# At what frequency does a thin substrate-integrated waveguide lose least?

I am designing a guide of height $b$ = 0.1 mm in cofired ceramic for $f_0$ = 60 GHz. My model assumes a lossless ceramic with $\varepsilon_r$ = 7 and smooth walls, many skin depths thick, with conductivity $\sigma$ = 4 × 10⁷ S/m. Both materials are nonmagnetic, with frequency-independent constants. I treat the via rows as solid side walls a distance $a\gg b$ apart.

1. At what frequency is the broad-wall attenuation of the TE₁₀ mode least?
2. Which width puts that minimum at $f_0$, and what is the attenuation there?
3. How much do the side walls change this?

## Answer

Work to first order in the surface resistance $R_s=\sqrt{\pi f\mu_0/\sigma}$: take the fields of the lossless guide and let each wall dissipate $R_s|H_{\rm tan}|^2/2$ per unit area.

**Fields.** Use peak amplitudes with the factor $e^{j(\omega t-\beta z)}$, $\omega=2\pi f$, on $0<x<a$, $0<y<b$. Define

$$k=\frac{\omega\sqrt{\varepsilon_r}}{c},\qquad k_c=\frac{\pi}{a},\qquad \eta=\frac{\omega\mu_0}{k},\qquad f_c=\frac{c}{2a\sqrt{\varepsilon_r}}.$$

For $f>f_c$ and $E_y=E_0\sin k_cx$, the wave equation gives $\beta^2=k^2-k_c^2$, and Faraday's law gives

$$H_x=-\frac{\beta E_0}{\omega\mu_0}\sin k_cx,\qquad H_z=\frac{jk_cE_0}{\omega\mu_0}\cos k_cx.$$

The transmitted power is

$$P=-\frac b2\int_0^a E_yH_x^*\,dx=\frac{ab\beta E_0^2}{4\omega\mu_0}.$$

Per unit length, the two broad walls dissipate

$$p_b=R_s\int_0^a\left(|H_x|^2+|H_z|^2\right)dx=\frac{R_saE_0^2}{2\eta^2}.$$

With $P\propto e^{-2\alpha z}$, their contribution to the amplitude attenuation is

$$\alpha_b=\frac{p_b}{2P}=\frac{R_s}{b\eta\sqrt{1-(f_c/f)^2}}.$$

**1. The minimum.** Put $\nu=f/f_c$. In a fixed guide $R_s\propto\sqrt\nu$, so

$$\alpha_b\propto\frac{\nu^{3/2}}{\sqrt{\nu^2-1}},\qquad \frac{d\ln\alpha_b}{d\nu}=\frac{\nu^2-3}{2\nu(\nu^2-1)}.$$

The derivative changes from negative to positive at $\nu^2=3$. Therefore

$$\boxed{f_{\min}=\sqrt3\,f_c,\qquad \alpha_{b,\min}=\sqrt{\frac32}\,\frac{R_s(f_{\min})}{b\eta}}$$

For $a>2b$ the next mode, TE₂₀, starts at $2f_c$, so the minimum lies in the single-mode band. It is a minimum over frequency at fixed width: at fixed frequency and height, widening the guide lowers $f_c$ and reduces $\alpha_b$ monotonically.

**2. Numbers.** Setting $f_{\min}=f_0$ gives, for the model guide:

- Cutoff: $f_c=f_0/\sqrt3$ = 34.6 GHz.
- Wave speed in the ceramic: $c/\sqrt{\varepsilon_r}$ = 1.13 × 10⁸ m/s.
- Width: $a$ = (1.13 × 10⁸ m/s)/(2 × 34.6 GHz) = **1.64 mm**.
- Wave impedance of the ceramic: $\eta=\mu_0c/\sqrt{\varepsilon_r}$ = 142.4 Ω.
- Surface resistance: $R_s(f_0)$ = 0.0770 Ω.

Hence

$\alpha_{b,\min}$ = $\sqrt{3/2}$ × 0.0770 Ω/(0.1 mm × 142.4 Ω) = **6.62 Np/m**.

One neper is $20/\ln 10$ decibels, so this is **0.575 dB/cm**.

**3. Side walls.** At $x=0$ and $x=a$ the tangential field is $H_z$. The two walls dissipate $p_s=R_sb\,(k_cE_0/\omega\mu_0)^2$ per unit length, so

$$\frac{p_s}{p_b}=\frac{r}{\nu^2},\qquad r=\frac{2b}{a},\qquad \alpha=\alpha_b\left(1+\frac{r}{\nu^2}\right).$$

Here $r$ = 0.122. At $f_0$ the side walls add $r/3$ = 4.1 %, for a total of 0.598 dB/cm.

Setting $d\ln\alpha/d\nu=0$ now gives

$$\nu^4-3(1+r)\nu^2+r=0,$$

whose root above cutoff is

$$\nu^2=\frac{3(1+r)+\sqrt{9(1+r)^2-4r}}{2}.$$

This tends to 3 as $b/a\to0$. For the model guide $\nu$ = 1.825, so the side walls move the minimum up to 63.2 GHz, where the total attenuation is 0.597 dB/cm.

Compared with the broad-wall attenuation $\alpha_b$, the total $\alpha$ is higher at every frequency, most of all toward cutoff, as the plot shows for the model guide with $a$ = 1.64 mm and $b$ = 0.1 mm held fixed. Both curves fall steeply at first and rise only slowly beyond their minima, which lie below the TE₂₀ cutoff at 69.3 GHz. The minimum of $\alpha$ is so flat that working at $f_0$ instead of 63.2 GHz raises the attenuation by only 0.2 %.

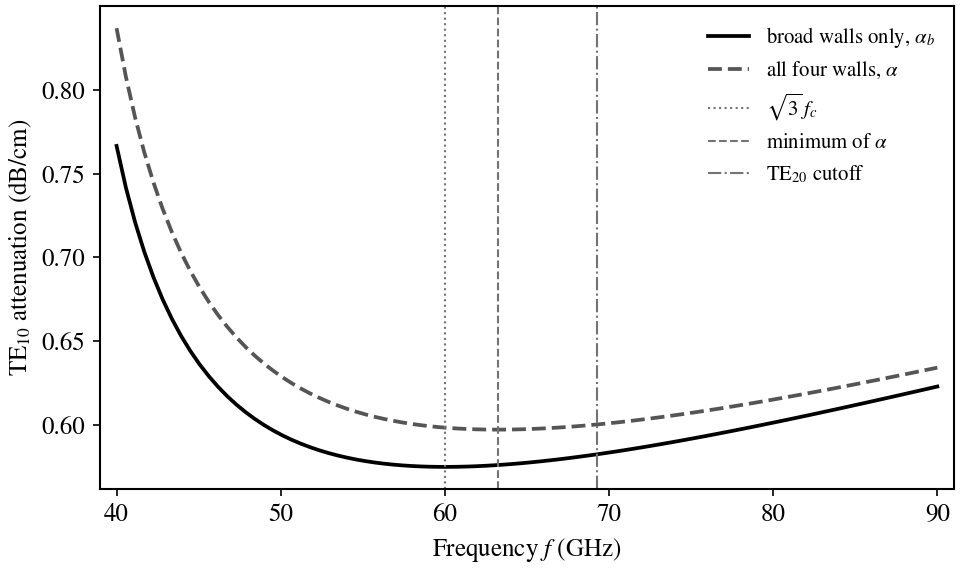

